\section*{From a two-stage Foster model to a Cauer ladder}

A thermal impedance with two exponential terms has a simple Foster network, whose inner node has no direct meaning as a temperature inside a stack. A Cauer ladder gives the same temperature at the heated node and places each heat capacity between its own node and the reference. The conversion below expresses the four ladder elements through the four Foster elements.

\subsection*{Premises and conventions}

\begin{itemize}
\item Heat enters at one node with power $p(t)$. Temperatures $\theta$ are rises above a reference held at constant temperature.
\item All resistances and capacitances are constant, so the equations are linear. All rises are zero at $t=0$.
\item The Foster elements $R_1,C_1,R_2,C_2$ are positive, and the time constants $\tau_i=R_iC_i$ differ: $\tau_1\neq\tau_2$.
\item A hat denotes the Laplace transform with variable $s$. The thermal impedance at the heated node is $Z(s)=\hat\theta(s)/\hat p(s)$.
\end{itemize}

Two networks with the same $Z(s)$ give the same temperature at the heated node for every power waveform that has a Laplace transform, because $\hat\theta=Z\hat p$. This is the meaning of equivalence here.

\subsection*{Step 1: impedance of the Foster network}

A Foster stage is a resistance in parallel with a capacitance. Two stages in series carry the same total heat flow $p$, and their temperature differences add:
\begin{equation}
C_i\frac{d\theta_i}{dt}+\frac{\theta_i}{R_i}=p,\qquad \theta=\theta_1+\theta_2 .
\end{equation}
With zero initial rises, the transform replaces $d/dt$ by $s$. Each stage gives $\hat\theta_i=R_i\hat p/(1+s\tau_i)$, so
\begin{equation}
Z(s)=\frac{R_1}{1+s\tau_1}+\frac{R_2}{1+s\tau_2}.
\end{equation}
Bring the two terms to a common denominator. The numerator is
\begin{equation}
R_1(1+s\tau_2)+R_2(1+s\tau_1)=(R_1+R_2)+s(R_1\tau_2+R_2\tau_1).
\end{equation}
Define
\begin{equation}
R=R_1+R_2,\qquad M=R_1\tau_2+R_2\tau_1,\qquad S=\tau_1+\tau_2 .
\end{equation}
Then
\begin{equation}
Z(s)=\frac{R+sM}{D(s)},\qquad D(s)=1+sS+s^2\tau_1\tau_2 .
\end{equation}
The time constants are crossed in $M$: each resistance is multiplied by the time constant of the other stage.

\subsection*{Step 2: impedance of the ladder}

In the ladder, heat enters at node $a$. A capacitance $C_a$ connects this node to the reference, and a resistance $R_a$ connects it to node $b$. From node $b$, a capacitance $C_b$ and a resistance $R_b$ both lead to the reference. Let $q$ be the heat flow through $R_a$. The heat balances are
\begin{equation}
C_a\frac{d\theta_a}{dt}=p-q,\qquad
C_b\frac{d\theta_b}{dt}=q-\frac{\theta_b}{R_b},\qquad
q=\frac{\theta_a-\theta_b}{R_a}.
\end{equation}
The transform of the second balance is $\hat q=(sC_b+1/R_b)\hat\theta_b$. Hence
\begin{equation}
\hat\theta_b=Z_b\hat q,\qquad Z_b(s)=\frac{R_b}{1+sR_bC_b}.
\end{equation}
The third relation gives $\hat\theta_a=(R_a+Z_b)\hat q$. Insert this into the first balance, $\hat p=sC_a\hat\theta_a+\hat q$, and divide by $\hat\theta_a$:
\begin{equation}
\frac{1}{Z(s)}=sC_a+\frac{1}{R_a+Z_b(s)} .
\end{equation}
The ladder elements therefore appear one after another in a continued fraction. The conversion consists of removing them in this order from the Foster impedance.

\subsection*{Step 3: first capacitance}

Let $s$ grow without bound along the positive real axis. For positive ladder elements, $Z_b$ tends to zero and $1/(R_a+Z_b)$ tends to $1/R_a$. Division of the ladder formula by $s$ leaves $C_a$. Division of the Foster formula by $s$ gives the same limit in terms of known quantities:
\begin{equation}
C_a=\lim_{s\to\infty}\frac{1}{sZ(s)}
=\lim_{s\to\infty}\frac{1+sS+s^2\tau_1\tau_2}{sR+s^2M}
=\frac{\tau_1\tau_2}{M}.
\end{equation}
Divide $M$ by $\tau_1\tau_2$ to obtain an equivalent form:
\begin{equation}
\frac{1}{C_a}=\frac{R_1}{\tau_1}+\frac{R_2}{\tau_2}=\frac{1}{C_1}+\frac{1}{C_2}.
\end{equation}
The first ladder capacitance is the series combination of the two Foster capacitances, and it is smaller than either of them.

This limit also shows that the Foster values cannot be copied unchanged into the ladder. A ladder with $C_a=C_1$ would have $sZ\to1/C_1$, whereas the Foster network has $sZ\to1/C_1+1/C_2$.

\subsection*{Step 4: first resistance}

Subtract $sC_a$ from $1/Z$:
\begin{equation}
\frac{1}{Z}-sC_a=\frac{1+sS+s^2\tau_1\tau_2-sC_a(R+sM)}{R+sM}.
\end{equation}
Because $C_aM=\tau_1\tau_2$, the terms in $s^2$ cancel. What remains is
\begin{equation}
\frac{1}{Z}-sC_a=\frac{1+sT}{R+sM},\qquad T=S-RC_a=\tau_1+\tau_2-RC_a .
\end{equation}
By the ladder formula, the reciprocal of this remainder is $R_a+Z_b$:
\begin{equation}
R_a+Z_b(s)=\frac{R+sM}{1+sT}.
\end{equation}
For $s\to\infty$ the term $Z_b$ vanishes again, so
\begin{equation}
R_a=\frac{M}{T}=\frac{M}{\tau_1+\tau_2-RC_a}.
\end{equation}
This division requires $T\neq0$. To find the sign of $T$, insert $C_a=\tau_1\tau_2/M$ and collect terms:
\begin{align}
MT&=(\tau_1+\tau_2)(R_1\tau_2+R_2\tau_1)-(R_1+R_2)\tau_1\tau_2\nonumber\\
&=R_1\tau_2^2+R_2\tau_1^2\equiv N .
\end{align}
Both terms of $N$ are positive, and $M$ is positive. Thus $T=N/M>0$, and
\begin{equation}
R_a=\frac{M^2}{N}>0 .
\end{equation}

\subsection*{Step 5: second resistance and second capacitance}

Subtract $R_a$ and use $R_aT=M$:
\begin{equation}
Z_b(s)=\frac{R+sM-R_a-sR_aT}{1+sT}=\frac{R-R_a}{1+sT}.
\end{equation}
Comparison with $Z_b=R_b/(1+sR_bC_b)$ at $s=0$ gives $R_b$, and comparison of the denominators gives $R_bC_b=T$:
\begin{equation}
R_b=R-R_a,\qquad C_b=\frac{T}{R-R_a}.
\end{equation}
It remains to show that $R_b$ is positive. With $R_a=M^2/N$,
\begin{align}
N R_b&=(R_1+R_2)(R_1\tau_2^2+R_2\tau_1^2)-(R_1\tau_2+R_2\tau_1)^2\nonumber\\
&=R_1R_2(\tau_1^2+\tau_2^2-2\tau_1\tau_2)=R_1R_2(\tau_1-\tau_2)^2 .
\end{align}
The squares $R_1^2\tau_2^2$ and $R_2^2\tau_1^2$ cancel between the two products. Since $\tau_1\neq\tau_2$, both $R_b$ and $C_b$ are positive:
\begin{equation}
R_b=\frac{R_1R_2(\tau_1-\tau_2)^2}{N},\qquad
C_b=\frac{N^2}{M R_1R_2(\tau_1-\tau_2)^2}.
\end{equation}
Each element was fixed by a limit or by a comparison of functions, so there is one positive ladder of this form for the given impedance. Exchange of the labels 1 and 2 leaves $R$, $M$, $S$ and $N$ unchanged, so the order in which the Foster stages are listed does not affect the ladder.

If the time constants coincide at $\tau$, the Foster impedance reduces to $R/(1+s\tau)$. The formulas then give $C_a=\tau/R$, $R_a=R$ and $R_b=0$. The second stage disappears, and a single resistance and capacitance remain.

\subsection*{The result and a check in reverse}

The conversion is, in order of evaluation,
\begin{equation}
\boxed{\;
C_a=\frac{\tau_1\tau_2}{M},\quad
R_a=\frac{M}{\tau_1+\tau_2-RC_a},\quad
R_b=R-R_a,\quad
C_b=\frac{\tau_1+\tau_2-RC_a}{R_b}\;}
\end{equation}
To check it in reverse, multiply out the continued fraction of a general ladder:
\begin{equation}
Z(s)=\frac{R_a+R_b+sR_aR_bC_b}
{1+s\left[C_a(R_a+R_b)+C_bR_b\right]+s^2R_aR_bC_aC_b}.
\end{equation}
Insert the four results and compare the coefficients:
\begin{align}
R_a+R_b&=R, & R_a(R_bC_b)&=R_aT=M,\\
C_aR+C_bR_b&=RC_a+T=S, & (R_aC_a)(R_bC_b)&=\frac{\tau_1\tau_2}{T}\,T=\tau_1\tau_2 .
\end{align}
All coefficients agree with those of the Foster impedance. The ladder as a whole has the time constants $\tau_1$ and $\tau_2$, although the products $R_aC_a$ and $R_bC_b$ of its separate stages are different quantities.

The relation $C_aR+C_bR_b=S$ also has a thermal meaning. Under constant power $P_0$, the steady rises are $P_0R$ at node $a$ and $P_0R_b$ at node $b$. The heat stored in the ladder is then $P_0(\tau_1+\tau_2)$.

\subsection*{Temperature of the inner node}

The ladder also predicts $\theta_b$. From the steps above,
\begin{equation}
\hat q=\frac{\hat\theta_a}{R_a+Z_b}
=\frac{R+sM}{D}\,\frac{1+sT}{R+sM}\,\hat p=\frac{1+sT}{D}\,\hat p,
\qquad
\hat\theta_b=Z_b\hat q=\frac{R_b}{D}\,\hat p .
\end{equation}
For a power step, $\hat p=P_0/s$. Since $D=(1+s\tau_1)(1+s\tau_2)$, partial fractions give
\begin{equation}
\frac{1}{D}=\frac{1}{\tau_2-\tau_1}\left(\frac{\tau_2}{1+s\tau_2}-\frac{\tau_1}{1+s\tau_1}\right).
\end{equation}
The inverse transform of $1/[s(1+s\tau)]$ is $1-e^{-t/\tau}$. Therefore
\begin{equation}
\theta_b(t)=P_0R_b\left[1-\frac{\tau_2e^{-t/\tau_2}-\tau_1e^{-t/\tau_1}}{\tau_2-\tau_1}\right].
\end{equation}
Its slope at $t=0$ is zero: heat reaches node $b$ through $R_a$, and this flow starts from zero. The second Foster term, $\theta_2(t)=P_0R_2(1-e^{-t/\tau_2})$, has the initial slope $P_0/C_2$ instead. It is a term in the response of the heated node and differs from the ladder's inner temperature.

\subsection*{Well-separated time constants}

Let $\varepsilon=\tau_1/\tau_2$ and keep $R_1$ and $R_2$ fixed. Division of $M$ by $\tau_2$ and of $N$ by $\tau_2^2$ gives
\begin{equation}
R_a=\frac{(R_1+R_2\varepsilon)^2}{R_1+R_2\varepsilon^2}=R_1+2R_2\varepsilon+O(\varepsilon^2),
\qquad
C_a=\frac{C_1}{1+(R_2/R_1)\varepsilon}.
\end{equation}
In the same way,
\begin{equation}
C_b=C_2\,\frac{(R_1+R_2\varepsilon^2)^2}{R_1(R_1+R_2\varepsilon)(1-\varepsilon)^2}
=C_2\left[1+\left(2-\frac{R_2}{R_1}\right)\varepsilon+O(\varepsilon^2)\right].
\end{equation}
As $\varepsilon\to0$, the ladder values approach the Foster values of the fast and slow stages. The relative change of the first resistance is $2(R_2/R_1)\varepsilon$ to first order. It depends on the ratio of the resistances as well as on the ratio of the time constants.

\subsection*{Numerical illustration: GaAs die on a copper-tungsten carrier}

Consider a model of a GaAs die on a copper-tungsten carrier. Its thermal impedance has the time constants $\tau_1$ = 0.1 ms and $\tau_2$ = 20 ms. The assumed Foster resistances are $R_1$ = 1 K/W and $R_2$ = 4 K/W. As a further premise of the model, node $a$ represents the die and node $b$ the carrier. The numbers below are results of this model.

The sums are $R$ = 5 K/W and $M$ = 20.4 K\,ms/W. The first capacitance follows as $C_a$ = 0.0980 mJ/K, where 1 mJ equals 1 W\,ms. The remaining time is $T=\tau_1+\tau_2-RC_a$ = 19.61 ms. Then $R_a=M/T$ = 1.040 K/W, $R_b=R-R_a$ = 3.960 K/W and $C_b=T/R_b$ = 4.95 mJ/K.

\begin{center}
\begin{tabular}{lcc}
\hline
Element & Foster & Cauer ladder\\
\hline
First resistance (K/W) & 1 & 1.04\\
First capacitance (mJ/K) & 0.100 & 0.0980\\
Second resistance (K/W) & 4 & 3.96\\
Second capacitance (mJ/K) & 5 & 4.95\\
\hline
\end{tabular}
\end{center}

The first resistance rises by 4.03 percent in the conversion. The first-order formula $2(R_2/R_1)\varepsilon$ gives 4 percent.

Now apply a power step of 10 W and evaluate the temperatures at $t$ = 0.1 ms. The sum of the two Foster terms gives a die rise of 6.52 K, and the solution of the two ladder balances gives 6.52 K. The carrier node has risen by 0.0727 K, while the slow Foster term has already reached 0.200 K. At this time, reading the slow Foster term as the carrier temperature would overstate the carrier rise of the ladder by a factor of 2.74.

The carrier rise $\theta_b$ of the ladder is compared with the slow Foster term $\theta_2$ at the start of the 10 W step, for $\tau_1$ = 0.1 ms, $\tau_2$ = 20 ms, $R_1$ = 1 K/W and $R_2$ = 4 K/W. The Foster term climbs almost linearly from the first instant, whereas the carrier rise starts with zero slope and stays below it throughout the interval shown.

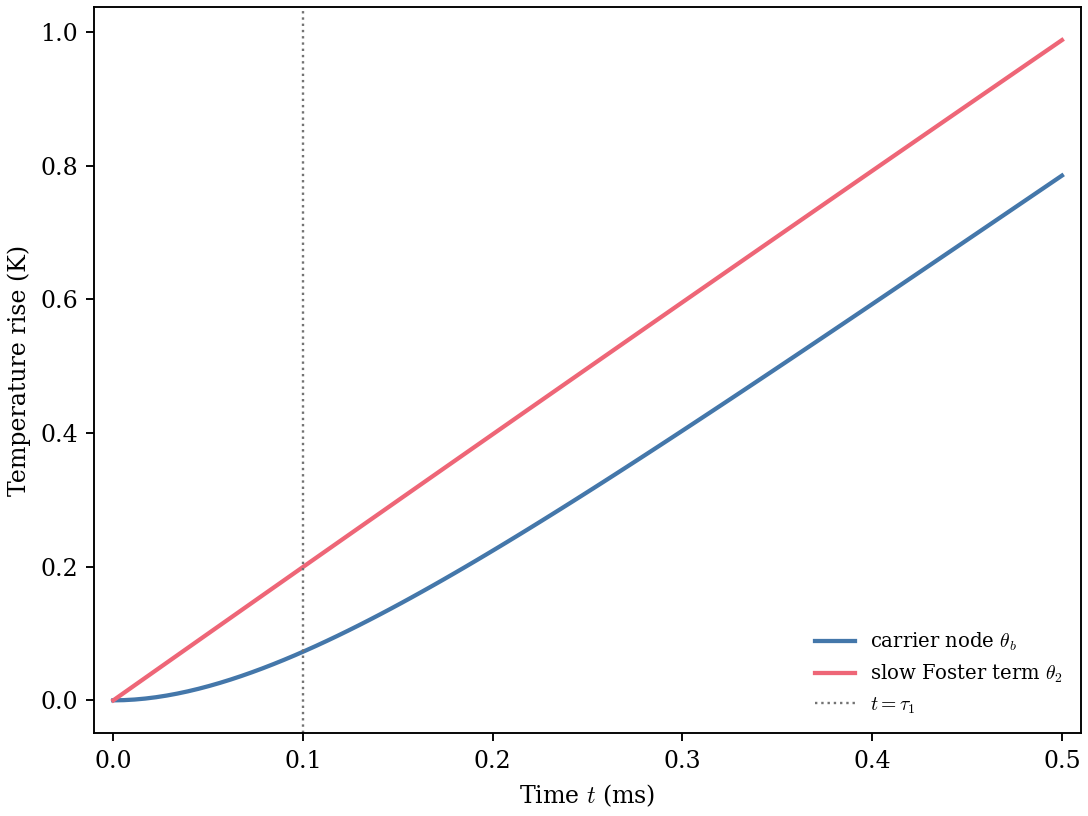

